Dear colleague,

In the model below, a shortage of holes around a dislocation starts a whisker. The five problems below build the shadow that a dislocation casts on the etching face and end with a model AlGaN layer.

**Premises and conventions.** An n-type layer fills $0\le z\le d$ and extends without limit sideways. Light generates electron-hole pairs at the uniform rate $G$ per volume. Holes move by diffusion alone, with constant $D$, and recombine in the bulk with constant lifetime $\tau$. Their excess density $p$ is stationary. The back face $z=0$ passes no holes. The etching face $z=d$ takes up the hole flux $s\,p$, where $s$ is a capture velocity and not the speed of the etch front. A fixed share of the captured holes dissolves material, with a fixed volume per hole, so the local etch rate is proportional to $s\,p$ at the face. "Initial" means that the face is still flat.

One dislocation runs along the $z$ axis through the whole layer. Its core is a cylinder of radius $a$ on which every arriving hole recombines: $p=0$ at $r=a$ for all $z$. Two abbreviations recur,
$$L=\sqrt{D\tau},\qquad \beta=\frac{s\,d}{D}.$$

## Problem 1: From a layer to a sheet

*Average the hole balance over the thickness. Then find, far from the dislocation, how much the mean density differs from the density at the etching face.*

**Solution.** In the layer the stationary balance is
$$D\nabla^2p-\frac{p}{\tau}+G=0 .$$
Write $\bar p(r)$ for the mean of $p$ over $z$ and $p_d(r)$ for its value at the etching face. Integrating over $z$ and dividing by $d$ turns the vertical diffusion term into the difference of the fluxes at the two faces. The back face contributes nothing and the etching face contributes $-s\,p_d/d$. Hence
$$D\,\frac1r\frac{d}{dr}\!\left(r\frac{d\bar p}{dr}\right)-\frac{\bar p}{\tau}-\frac{s}{d}\,p_d+G=0. \tag{1}$$
This equation contains two unknowns, $\bar p$ and $p_d$. Far from the dislocation they can be compared directly, because $p$ depends on $z$ alone there. With $u=d/L$, the solution that has no flux at the back face is
$$p_\infty(z)=G\tau\left[1-A\cosh\frac{z}{L}\right].$$
The condition $-D\,dp_\infty/dz=s\,p_\infty$ at $z=d$ gives
$$A=\frac{\beta}{u\sinh u+\beta\cosh u}.$$
The face value and the mean are therefore
$$p_d=G\tau\,\frac{u\sinh u}{u\sinh u+\beta\cosh u},\qquad \bar p=G\tau\left[1-\frac{A\sinh u}{u}\right],$$
and their ratio is
$$\frac{\bar p}{p_d}=1+\beta\,\frac{u\coth u-1}{u^2}. \tag{2}$$
The partial-fraction series of the hyperbolic cotangent bounds the last factor:
$$\frac{u\coth u-1}{u^2}=\sum_{n=1}^\infty\frac{2}{u^2+n^2\pi^2}\le\sum_{n=1}^\infty\frac{2}{n^2\pi^2}=\frac13 .$$
So the mean exceeds the face value by at most the fraction $\beta/3$, whatever the ratio of $d$ to $L$. Small $\beta$ makes the far density uniform in depth even when the layer is thicker than a diffusion length. The generation rate and the lifetime are both uniform in depth, so without the face drain ($\beta=0$, hence $A=0$) the far density would be $G\tau$ at every depth.

## Problem 2: The shadow on the sheet

*Set $p_d=\bar p$ in equation (1), the leading order for small $\beta$, and find the loss of etch rate around the core.*

**Solution.** Both loss terms are now proportional to $\bar p$, and their rates add:
$$\frac1r\frac{d}{dr}\!\left(r\frac{d\bar p}{dr}\right)-\frac{\bar p}{\lambda^2}+\frac{G}{D}=0,\qquad \boxed{\frac1{\lambda^2}=\frac1{D\tau}+\frac{s}{D\,d}} \tag{3}$$
Far away the derivatives vanish and
$$\bar p_\infty=\frac{G\lambda^2}{D}=\frac{G}{1/\tau+s/d}.$$
The deficit $\bar p_\infty-\bar p$ obeys the same equation without the source. Its solutions are the modified Bessel functions $I_0(r/\lambda)$ and $K_0(r/\lambda)$. The first grows without bound at large $r$ and drops out. The condition $\bar p(a)=0$ fixes the factor in front of the second:
$$\bar p(r)=\bar p_\infty\left[1-\frac{K_0(r/\lambda)}{K_0(a/\lambda)}\right],\qquad r\ge a.$$
The etch rate $v$ is proportional to the hole density at the face, so the generation rate, the dissolving share and the volume per hole all cancel in the relative loss:
$$\boxed{\frac{v_\infty-v(r)}{v_\infty}=\varphi(r;\lambda)=\frac{K_0(r/\lambda)}{K_0(a/\lambda)}} \tag{4}$$
At the core the loss is complete, $\varphi(a;\lambda)=1$. Outside it $\varphi$ falls steadily towards zero. While the initial rates act, the material left standing above the distant face after a time $t$ has the height $v_\infty t\,\varphi(r;\lambda)$.

The shape of this relief follows from the differential equation for $\varphi$,
$$\varphi''=\frac{\varphi}{\lambda^2}-\frac{\varphi'}{r}.$$
Since $\varphi>0$ and $\varphi'<0$, the second derivative is positive. The flanks are therefore concave towards the sky and steepest at the core. This pointed relief is the start of the whisker.

## Problem 3: The full depth as a judge

*Equation (4) rests on $p_d=\bar p$ near the core as well, where Problem 1 gave no proof. Solve the problem with its full depth dependence and bracket the true fractional loss $F(r)$ at the face.*

**Solution.** Expand in the vertical functions $\cos(q_nz/d)$. They carry no flux at the back face, and the condition at the etching face requires
$$q_n\tan q_n=\beta,\qquad n\pi<q_n<n\pi+\frac{\pi}{2},\qquad n=0,1,2,\dots$$
By the Sturm–Liouville theorem these functions are orthogonal and complete. The uniform source is proportional to the constant 1, whose expansion coefficients are
$$b_n=\frac{\int_0^1\cos(q_nx)\,dx}{\int_0^1\cos^2(q_nx)\,dx}.$$
At the face each term contributes
$$B_n=b_n\cos q_n=\frac{2\beta}{q_n^2+\beta^2+\beta}>0,\qquad \sum_{n=0}^\infty B_n=1 .$$
Each vertical function has its own radial equation of the form (3), with source $Gb_n/D$ and decay length
$$\frac{1}{\lambda_n^2}=\frac1{L^2}+\frac{q_n^2}{d^2}.$$
Its amplitude vanishes at $r=a$, so it is $b_n(G\lambda_n^2/D)\,[1-\varphi(r;\lambda_n)]$. Adding up at the face and dividing by the far value gives
$$F(r)=\sum_{n=0}^\infty W_n\,\varphi(r;\lambda_n),\qquad W_n=\frac{B_n\lambda_n^2}{\sum_mB_m\lambda_m^2}. \tag{5}$$
The weights $W_n$ are positive and sum to one. Three steps now lead to the bracket.

*Step 1: a longer decay length means a deeper shadow.* Put $g(x)=xK_1(x)/K_0(x)$. Then
$$g'(x)=x\left[\frac{K_1^2(x)}{K_0^2(x)}-1\right]>0,$$
because $K_1>K_0$. With $\kappa=1/\lambda$,
$$\frac{\partial\ln\varphi}{\partial\kappa}=-\frac{g(\kappa r)-g(\kappa a)}{\kappa}<0\qquad(r>a),$$
so $\varphi(r;\lambda)$ grows with $\lambda$. Since $\lambda_0$ is the longest of the lengths $\lambda_n$, equation (5) yields
$$W_0\,\varphi(r;\lambda_0)\le F(r)\le\varphi(r;\lambda_0).$$

*Step 2: the lowest term carries nearly all the weight when $\beta$ is small.* Because $\lambda_n<\lambda_0$ for $n\ge1$, the weight $W_0$ is at least $B_0$. Because $q_n>n\pi$ for $n\ge1$,
$$1-B_0=\sum_{n=1}^\infty B_n\le\sum_{n=1}^\infty\frac{2\beta}{n^2\pi^2}=\frac{\beta}{3}.$$
Hence $W_0\ge1-\beta/3$.

*Step 3: $\lambda_0$ lies close to $\lambda$.* From $\tan q_0\ge q_0$ follows $q_0^2\le\beta$. For a lower limit, use $\sin q_0\le q_0$ and $\cos q_0\ge1-q_0^2/2$. Together they give $\sin q_0\,(1-q_0^2/2)\le q_0\cos q_0$, which rearranges to $\beta/q_0^2\le1+\beta/2$. Therefore
$$\lambda^2\le\lambda_0^2\le\left(1+\frac{\beta}{2}\right)\lambda^2 .$$

The three steps combine to
$$\boxed{\left(1-\frac{\beta}{3}\right)\varphi(r;\lambda)\;\le\;F(r)\;\le\;\varphi\!\left(r;\lambda\sqrt{1+\beta/2}\right)} \tag{6}$$
Both sides tend to $\varphi(r;\lambda)$ as $\beta\to0$ with $r$, $a$ and $\lambda$ held fixed. The smallness of $s\,d/D$ thus carries the whole thin-layer reduction. The bracket demands no small value of $d/L$ and no small value of $a/\lambda$.

## Problem 4: How wide, and at whose expense

*Find the radius at which half the etch rate is lost, for a core much smaller than $\lambda$. Then find how much etching the core prevents in total, and what fraction of the holes it takes would otherwise have reached the face.*

**Solution.** For small arguments $K_0(x)=\ln(2e^{-\gamma}/x)$ plus terms that vanish with $x$, where $\gamma$ is Euler's constant. Write $\Lambda=2e^{-\gamma}\lambda$. The condition $\varphi(r_{1/2};\lambda)=\tfrac12$ becomes
$$\ln\frac{\Lambda}{r_{1/2}}=\frac12\ln\frac{\Lambda}{a},$$
which gives
$$r_{1/2}\simeq\sqrt{a\Lambda}=\sqrt{2e^{-\gamma}\,a\lambda}\qquad(a\ll\lambda). \tag{7}$$
The half-loss radius is a geometric mean of a core length and a diffusion length. Making $\lambda$ four times longer doubles the width at half height.

For the total, use $\int_a^\infty rK_0(r/\lambda)\,dr=a\lambda K_1(a/\lambda)$. The prevented etching equals that of an area
$$S=\pi a^2+2\pi a\lambda\,\frac{K_1(a/\lambda)}{K_0(a/\lambda)} \tag{8}$$
on which nothing dissolves. The first term is the core itself and the second is the shadow around it. The volume left standing grows initially at the rate $v_\infty S$.

The core collects holes over the full thickness at the rate
$$2\pi a\,d\,D\left.\frac{d\bar p}{dr}\right|_{a}=2\pi a\,d\,D\,\frac{\bar p_\infty}{\lambda}\,\frac{K_1(a/\lambda)}{K_0(a/\lambda)} .$$
The face outside the core misses holes at the rate $s\,\bar p_\infty(S-\pi a^2)$. The quotient of the second rate to the first is
$$\eta=\frac{s\lambda^2}{D\,d}=\frac{s/d}{1/\tau+s/d}. \tag{9}$$
The remaining fraction $1-\eta$ would have recombined in the bulk. The same $\eta$ measures how strongly the face controls the shadow, since differentiating (3) at fixed $D$, $\tau$ and $d$ gives
$$\frac{d\ln\lambda}{d\ln s}=-\frac{\eta}{2}.$$

## Problem 5: A thin AlGaN layer with short hole lifetime

*Apply the result to a model n-type AlGaN layer of thickness 50 nm. Take as assumed parameters a hole diffusion constant of 0.2 cm²/s, a lifetime of 50 ps, a capture velocity of 2000 cm/s and a core radius of 1 nm. Compare with a second model layer whose assumed lifetime is 10 ns and whose other parameters are the same.*

**Solution.** All the numbers below belong to these models.

*Check the premise.* The control parameter is $\beta=$ 0.050. By (6) the true loss is at least 0.9833 times the thin-layer value, and $\lambda$ in the upper limit is stretched by the factor 1.012.

*Find the decay length.* The bulk diffusion length is $L=$ 31.6 nm. Adding the drain through the face, equation (3) gives $\lambda=$ 31.3 nm. In the long-lifetime model the same equation gives 200 nm.

*Evaluate the shadow.* The table lists the fraction of the initial etch rate that is lost at the distance $r$ from the dislocation axis. The full-depth column sums the first four terms of (5). The weights left out add up to 2.0 × 10⁻⁵, which bounds the error of that sum.

| $r$ (nm) | short lifetime, eq. (4) | short lifetime, full depth | long lifetime, eq. (4) |
|---|---|---|---|
| 2 | 0.806 | 0.806 | 0.872 |
| 5 | 0.553 | 0.553 | 0.703 |
| 10 | 0.369 | 0.369 | 0.575 |
| 20 | 0.205 | 0.205 | 0.448 |
| 50 | 0.0530 | 0.0529 | 0.285 |

At 20 nm the thin-layer value exceeds the full-depth value by 0.13 percent.

*Read off the whisker.* Solving $\varphi=\tfrac12$ numerically gives a half-loss radius of 6.08 nm for the short lifetime. Formula (7) gives 5.93 nm. The relief that starts to grow is therefore 12.2 nm wide at half its height. For the long lifetime the half-loss radius is 15.1 nm. The short lifetime confines the shadow, as Step 1 of Problem 3 requires: a smaller $\tau$ shortens $\lambda$, and a shorter $\lambda$ lowers $\varphi$ at every $r>a$.

*Count the holes.* The prevented etching corresponds to an area $S=$ 1730 nm², the area of a disc of radius 23.5 nm. Of the holes that the core takes, 1.96 percent would otherwise have reached the etching face. In the long-lifetime model this fraction is 80 percent.

*Use the difference as a test.* Suppose you double $s$ and leave everything else alone. In the short-lifetime model $\lambda$ moves from 31.3 nm to 31.0 nm, while the distant etch rate, proportional to $s\lambda^2$, rises by the factor 1.96. In the long-lifetime model $\lambda$ moves from 200 nm to 149 nm, and the distant etch rate rises by the factor 1.11. With the short lifetime, a faster face speeds up the etching and leaves the initial width of the whisker almost as it was. With the long lifetime, it narrows the whisker and gains little speed.

The plot below shows the lost fraction $\varphi$ from equation (4) for both lifetimes, each with $s=$ 2000 cm/s and with twice that value, at fixed $d=$ 50 nm, $D=$ 0.2 cm²/s and $a=$ 1 nm. For the short lifetime the two curves nearly coincide. For the long lifetime the shadow reaches much farther, and doubling $s$ visibly draws it in.

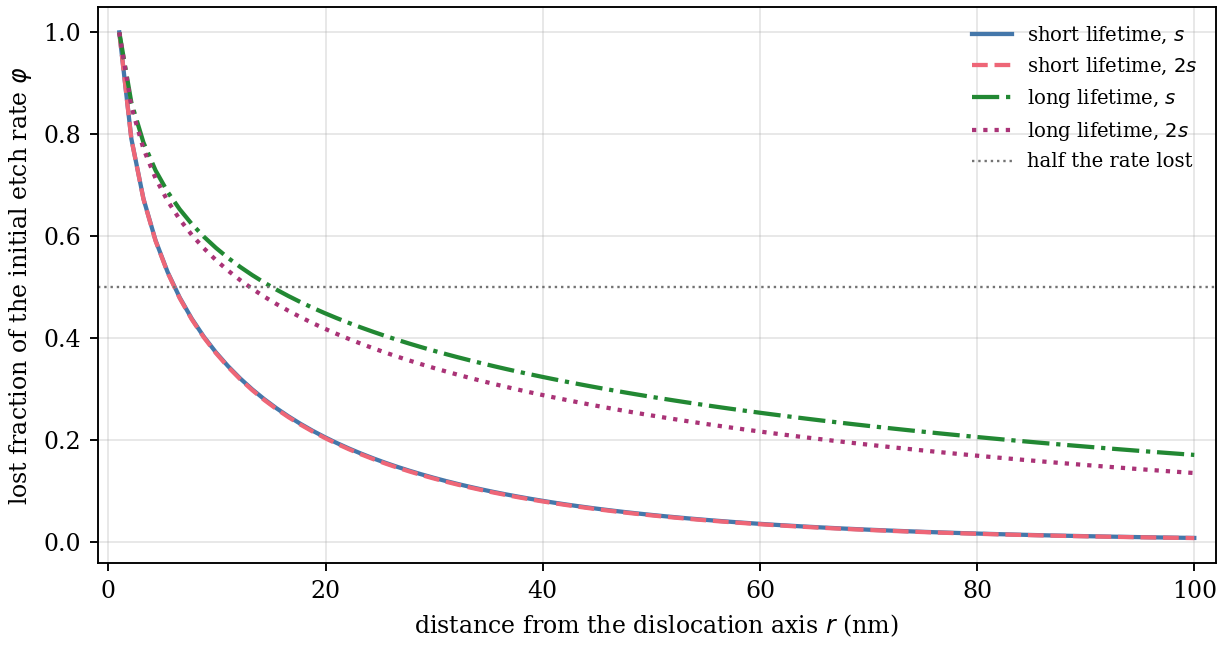

